\section{Relaxed interdiffusivity from a coherent Si--Ge superlattice}

A composition wave in a coherent Si--Ge superlattice stores chemical, gradient and elastic energy. Interdiffusion releases all three, so the decay rate of the wave contains all three. This page extracts the interdiffusivity of stress-free material from such a decay, and then predicts the decay in an incoherent, relaxed multilayer. The first extraction below is \textbf{wrong}: it omits the elastic energy and still reports the fitted value as the relaxed interdiffusivity. The later sections find the fault and mend it.

\subsection{Conventions and model data}

The Ge atomic fraction is $c$, its mean is $c_0$, and $z$ is the growth direction. The composition wave is
\begin{equation}
u(z,t)=c-c_0=A(t)\cos kz,\qquad k=\frac{2\pi}{\Lambda},
\label{eq:wave}
\end{equation}
with period $\Lambda$ and an amplitude small enough for a linear diffusion equation. The decay rate of the amplitude is $R=-\mathrm{d}\ln A/\mathrm{d}t$.

The chemical free energy per volume is $f(c)$, and $f''$ means its second derivative at $c_0$, taken as positive. The gradient energy per volume is written $\kappa(\partial u/\partial z)^2$, without a factor $\tfrac12$. The mobility $M$ is defined by
\begin{equation}
\frac{\partial u}{\partial t}=M\,\frac{\partial^2\mu}{\partial z^2},\qquad \mu=\frac{\delta F}{\delta c},
\label{eq:flux}
\end{equation}
where $F$ is the free energy per area. The relaxed interdiffusivity is the long-wavelength, stress-free value
\begin{equation}
D=Mf''.
\label{eq:D}
\end{equation}

\paragraph{From satellites to amplitudes.} Take a symmetric reflection and kinematic scattering. The wave modulates the scattering factor by the relative amount $bA\cos\theta$ and the phase by $pA\sin\theta$, with $\theta=kz$ and with $b$ and $p$ constant during the anneal. To first order in $A$, the amplitude of the first-order satellite relative to the main peak is
\begin{equation}
\frac{1}{2\pi}\int_0^{2\pi}\left(bA\cos\theta+\mathrm{i}pA\sin\theta\right)e^{-\mathrm{i}\theta}\,\mathrm{d}\theta=\frac{(b+p)A}{2}.
\label{eq:sat}
\end{equation}
For $b+p\neq0$ the intensity $I$ is therefore proportional to $A^2$, and its decay rate is
\begin{equation}
S=-\frac{\mathrm{d}\ln I}{\mathrm{d}t}=2R.
\label{eq:S}
\end{equation}

\paragraph{Readings.} The worked example uses made-up readings at 1000 K and $c_0=$ 0.5. Two coherent superlattices, with periods of 2 nm and 4 nm, have $S_1=$ 2.733 × 10⁻⁴ s$^{-1}$ and $S_2=$ 6.234 × 10⁻⁵ s$^{-1}$.

\paragraph{Model parameters.} The chemical free energy is that of a regular solution,
\begin{equation}
f=n\left\{k_BT\left[c\ln c+(1-c)\ln(1-c)\right]+\Omega c(1-c)\right\},
\end{equation}
so that
\begin{equation}
f''=n\left[\frac{k_BT}{c_0(1-c_0)}-2\Omega\right].
\label{eq:fpp}
\end{equation}
The assumed atomic density is $n=$ 5 × 10²² cm$^{-3}$ and the assumed interaction energy is $\Omega=$ 0.02 eV per atom. They give $f''=$ 2.44 × 10⁹ J\,m$^{-3}$. The gradient coefficient is assumed to be $\kappa=$ 2 × 10⁻¹¹ J\,m$^{-1}$. All numerical results below belong to this model.

\subsection{Wrong attempt: strain omitted}

\textbf{Equations \eqref{eq:wrongF} and \eqref{eq:wrongR} are wrong for the coherent samples.}

The attempt writes the free energy per area of the superlattice as
\begin{equation}
F=\int\left[f(c)+\kappa\left(\frac{\partial u}{\partial z}\right)^2\right]\mathrm{d}z .
\qquad\text{(wrong)}
\label{eq:wrongF}
\end{equation}
Linearising the potential about $c_0$ gives $\mu=f'(c_0)+f''u-2\kappa\,\partial^2u/\partial z^2$. Inserting the wave \eqref{eq:wave} into equation \eqref{eq:flux} then gives
\begin{equation}
R=Dk^2\left(1+\frac{2\kappa k^2}{f''}\right).
\qquad\text{(wrong)}
\label{eq:wrongR}
\end{equation}
This suggests plotting $R/k^2$ against $k^2$. The plot is a straight line,
\begin{equation}
\frac{R}{k^2}=a+Bk^2,
\label{eq:line}
\end{equation}
and equation \eqref{eq:wrongR} identifies its intercept $a$ with $D$.

With $R=S/2$, the two readings give $R_1/k_1^2=$ 1.385 × 10⁻²³ m$^2$\,s$^{-1}$ and $R_2/k_2^2=$ 1.263 × 10⁻²³ m$^2$\,s$^{-1}$. The line through them has the coefficients
\begin{equation}
B=\frac{R_1/k_1^2-R_2/k_2^2}{k_1^2-k_2^2},\qquad
a=\frac{R_2}{k_2^2}-Bk_2^2 .
\label{eq:coeff}
\end{equation}
The intercept is 1.22 × 10⁻²³ m$^2$\,s$^{-1}$, and the attempt reports

\begin{center}
\textbf{Wrong answer:} relaxed interdiffusivity $D_{\mathrm w}=a=$ 1.22 × 10⁻²³ m$^2$\,s$^{-1}$.
\end{center}

The attempt then turns to an incoherent relaxed multilayer with a period of 3 nm, at the same temperature and mean composition. It puts $D_{\mathrm w}$ into equation \eqref{eq:wrongR} and predicts that the satellite intensity halves in $\ln2/(2R)=$ 6030 s. This time is wrong too.

\subsection{The symptom}

Equation \eqref{eq:wrongR} has one unknown, $D$, but the line \eqref{eq:line} has two coefficients. With $\kappa$ and $f''$ given, the slope supplies a second value of the same quantity:
\begin{equation}
D_{\mathrm{slope}}=\frac{Bf''}{2\kappa}.
\label{eq:Dslope}
\end{equation}
If equation \eqref{eq:wrongR} described the coherent samples, intercept and slope would agree. They give

\begin{center}
\begin{tabular}{ll}
Source & Value called $D$ (m$^2$\,s$^{-1}$)\\
\hline
intercept, $a$ & 1.22 × 10⁻²³\\
slope, $Bf''/(2\kappa)$ & 1.00 × 10⁻²³
\end{tabular}
\end{center}

The intercept is larger by the factor 1.22. The straightness of the plot cannot reveal this, because two points define a line whatever the coefficients mean. The comparison of the two coefficients does reveal it. One possible cause is a contribution that raises the intercept and leaves the slope unchanged. In the bracket of equation \eqref{eq:wrongR} such a contribution is a positive term independent of $k$.

\subsection{The faulty line}

The faulty line is equation \eqref{eq:wrongF}. It is the free energy of a stress-free multilayer, but the readings come from coherent superlattices. In a coherent stack all layers share one in-plane lattice parameter, so a layer whose composition differs from its neighbours' also differs from them in strain. The elastic energy of that strain is missing.

The algebra from equation \eqref{eq:wrongF} to equation \eqref{eq:wrongR} is sound, and so is the fit. The omission becomes a wrong number at the step $a=D$, where a coefficient measured with strain receives the name of a quantity defined without it.

\subsection{Mended derivation}

\paragraph{Premises.} The elasticity is linear, and the biaxial modulus $Y$ does not depend on composition. The stress-free lattice parameter is linear in composition, with misfit per unit composition $\eta=(1/a_0)\,\mathrm{d}a_{\mathrm{lat}}/\mathrm{d}c$, where $a_0$ is its value at $c_0$. The surface normal is a cube axis of the cubic crystal, and the stress along it vanishes. Strain changes the driving force, while $M$, $f$ and $\kappa$ keep their stress-free values.

\paragraph{Step 1: elastic energy of a layer.} Let both in-plane strains equal $\varepsilon$ and let the normal strain be $\varepsilon_z$. With the cubic elastic constants $C_{11}$ and $C_{12}$, the energy per volume is
\begin{equation}
w=\frac{C_{11}}{2}\left(2\varepsilon^2+\varepsilon_z^2\right)+C_{12}\left(\varepsilon^2+2\varepsilon\varepsilon_z\right).
\end{equation}
Zero normal stress means $\partial w/\partial\varepsilon_z=0$, hence $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$. Substitution gives
\begin{equation}
w=Y\varepsilon^2,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:w}
\end{equation}
There is no factor $\tfrac12$ in front of $Y$, because two in-plane directions are strained.

\paragraph{Step 2: strain of the composition wave.} Let $\varepsilon_0$ be the in-plane strain of material with composition $c_0$. It is uniform in $z$, since the stack shares one in-plane lattice parameter. A layer of composition $c_0+u$ has a stress-free parameter larger by the fraction $\eta u$, so to first order its strain is
\begin{equation}
\varepsilon=\varepsilon_0-\eta u .
\label{eq:eps}
\end{equation}

\paragraph{Step 3: complete free energy.} The coherent superlattice has
\begin{equation}
F=\int\left[f(c)+Y(\varepsilon_0-\eta u)^2+\kappa\left(\frac{\partial u}{\partial z}\right)^2\right]\mathrm{d}z .
\label{eq:F}
\end{equation}
Averaged over a period, the second-order expansion for the wave \eqref{eq:wave} is
\begin{equation}
\frac{\Delta F}{\text{volume}}=\frac{A^2}{4}\left(f''+2\eta^2Y+2\kappa k^2\right),
\label{eq:avg}
\end{equation}
measured from the uniform state at the same $\varepsilon_0$. The terms linear in $u$ average to zero. The sign of $\eta$ does not matter, because the misfit enters squared.

\paragraph{Step 4: potential and diffusion equation.} The functional derivative of equation \eqref{eq:F}, linearised in $u$, is
\begin{equation}
\mu=f'(c_0)+f''u-2\eta Y(\varepsilon_0-\eta u)-2\kappa\frac{\partial^2u}{\partial z^2}.
\label{eq:mu}
\end{equation}
The part with $\varepsilon_0$ alone is uniform in $z$. It has no gradient and drives no flux, so the result holds for a stack clamped to a substrate and for a free-standing one. Equation \eqref{eq:flux} becomes
\begin{equation}
\frac{\partial u}{\partial t}=M\left[\left(f''+2\eta^2Y\right)\frac{\partial^2u}{\partial z^2}-2\kappa\frac{\partial^4u}{\partial z^4}\right].
\label{eq:pde}
\end{equation}

\paragraph{Step 5: decay rate.} For a cosine, each second derivative multiplies $u$ by $-k^2$. With $D=Mf''$ the decay rate is
\begin{equation}
\boxed{R=Dk^2\left[1+\frac{2\eta^2Y+2\kappa k^2}{f''}\right]}
\label{eq:R}
\end{equation}
and the first-order satellite intensity decays at $S=2R$.

\paragraph{Step 6: meaning of the fit.} Define the strain ratio
\begin{equation}
s=\frac{2\eta^2Y}{f''}.
\label{eq:s}
\end{equation}
Comparison of equation \eqref{eq:R} with the line \eqref{eq:line} gives
\begin{equation}
a=D(1+s),\qquad B=\frac{2\kappa D}{f''},\qquad D=\frac{a}{1+s}.
\label{eq:mend}
\end{equation}
The intercept contains the strain term and the slope does not. This accounts for the mismatch seen in the symptom.

\paragraph{Numbers.} Take an assumed misfit $\eta=$ 0.04 and an assumed modulus $Y=$ 1.7 × 10¹¹ J\,m$^{-3}$ (the same as pascal). Then $2\eta^2Y=$ 5.44 × 10⁸ J\,m$^{-3}$ and $s=$ 0.223. The mended relaxed interdiffusivity is

\begin{center}
\textbf{Mended answer:} $D=a/(1+s)=$ 1.00 × 10⁻²³ m$^2$\,s$^{-1}$.
\end{center}

The value from the slope now differs from it by 0.017 percent. The symptom is gone.

The line through the coherent readings runs parallel to the line without the strain term, but lies above it: strain raises the intercept from $D$ to $a$ and leaves the slope unchanged. Plotted is $R/k^2$ against $k^2$ at 1000 K and $c_0=$ 0.5, with the lower line given by $D(1+2\kappa k^2/f'')$ for the mended $D$.

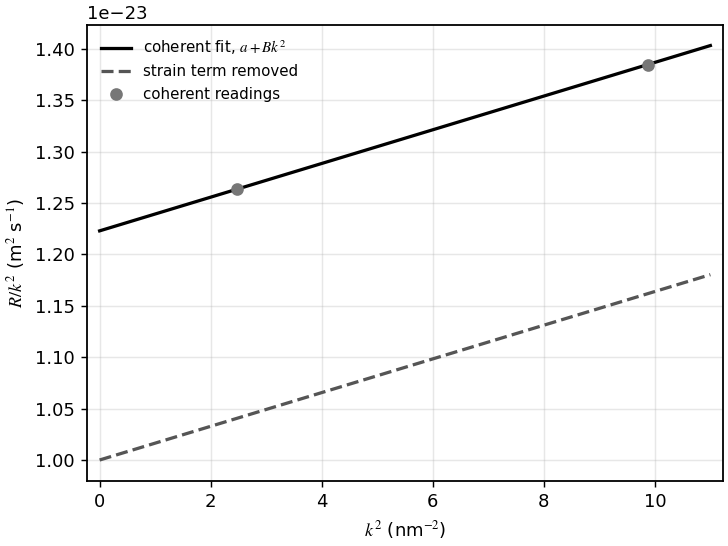

\subsection{Size of the error in the relaxed multilayer}

In the incoherent multilayer every layer has its stress-free in-plane lattice parameter. Assume that this remains so throughout the anneal, and that the misfit dislocations leave $M$, $f$ and $\kappa$ unchanged. Then $\varepsilon=0$ at every depth, the elastic energy vanishes, and the decay rate is
\begin{equation}
R_{\mathrm{rel}}=Dk^2\left(1+\frac{2\kappa k^2}{f''}\right).
\label{eq:Rrel}
\end{equation}
Dropping the strain term is correct here. The error enters through the value of $D$, which was fitted to coherent samples. Using $D_{\mathrm w}=D(1+s)$ in equation \eqref{eq:Rrel} multiplies the predicted rate by $1+s$ at every period and divides the predicted times by the same factor.

For the period of 3 nm the comparison is

\begin{center}
\begin{tabular}{lll}
 & Wrong & Mended\\
\hline
$D$ (m$^2$\,s$^{-1}$) & 1.22 × 10⁻²³ & 1.00 × 10⁻²³\\
$R_{\mathrm{rel}}$ (s$^{-1}$) & 5.75 × 10⁻⁵ & 4.70 × 10⁻⁵\\
time for satellite to halve (s) & 6030 & 7370
\end{tabular}
\end{center}

The interdiffusivity and the rate are too high by 22.3 percent. The halving time is too short by the fraction $s/(1+s)$, which is 18.2 percent.

\paragraph{Copying the fitted line.} A variant of the slip uses the coherent line $ak^2+Bk^4$ itself for the relaxed multilayer. With $g=2\kappa k^2/f''$ its excess factor is
\begin{equation}
\frac{ak^2+Bk^4}{R_{\mathrm{rel}}}=1+\frac{s}{1+g}.
\label{eq:variant}
\end{equation}
At the period of 3 nm, $g=$ 0.0719 and the rate is too high by 20.8 percent.

\paragraph{Dependence on composition.} With $\eta$, $Y$, $n$ and $\Omega$ independent of composition, equation \eqref{eq:fpp} makes $f''$ smallest at equal fractions of Si and Ge, so the error is largest there. At 1000 K the model gives

\begin{center}
\begin{tabular}{llll}
$c_0$ & $f''$ (J\,m$^{-3}$) & $D$ too high by (\%) & halving time too short by (\%)\\
\hline
0.1 & 7.35 × 10⁹ & 7.40 & 6.89\\
0.3 & 2.97 × 10⁹ & 18.3 & 15.5\\
0.5 & 2.44 × 10⁹ & 22.3 & 18.2
\end{tabular}
\end{center}

\paragraph{Effect on the activation energy.} Let $\beta=1/(k_BT)$ and define the activation energy as $E=-\mathrm{d}\ln D/\mathrm{d}\beta$. If $\eta$, $Y$, $n$ and $\Omega$ do not depend on temperature, $f''$ rises with temperature and $s$ falls. The wrong interdiffusivity then has the activation energy
\begin{equation}
E_{\mathrm w}=E-\frac{\mathrm{d}\ln(1+s)}{\mathrm{d}\beta}
=E-\frac{s}{1+s}\,\frac{n(k_BT)^2}{c_0(1-c_0)f''}.
\label{eq:E}
\end{equation}
At 1000 K and $c_0=$ 0.5 the slip lowers it by 17.8 meV.

\subsection{Procedure for coherent samples}

\begin{enumerate}
\item Halve the satellite decay rate to obtain $R$, as in equation \eqref{eq:S}.
\item Fit $R/k^2$ against $k^2$ and record both $a$ and $B$.
\item Report $a$ as the coherent value $M(f''+2\eta^2Y)$. Under this name it needs no correction.
\item Divide $a$ by $1+s$ to obtain the relaxed interdiffusivity $D$.
\item Compare $D$ with $Bf''/(2\kappa)$. Under the premises above the two are equal.
\item For a relaxed multilayer, put this $D$ into equation \eqref{eq:Rrel}.
\end{enumerate}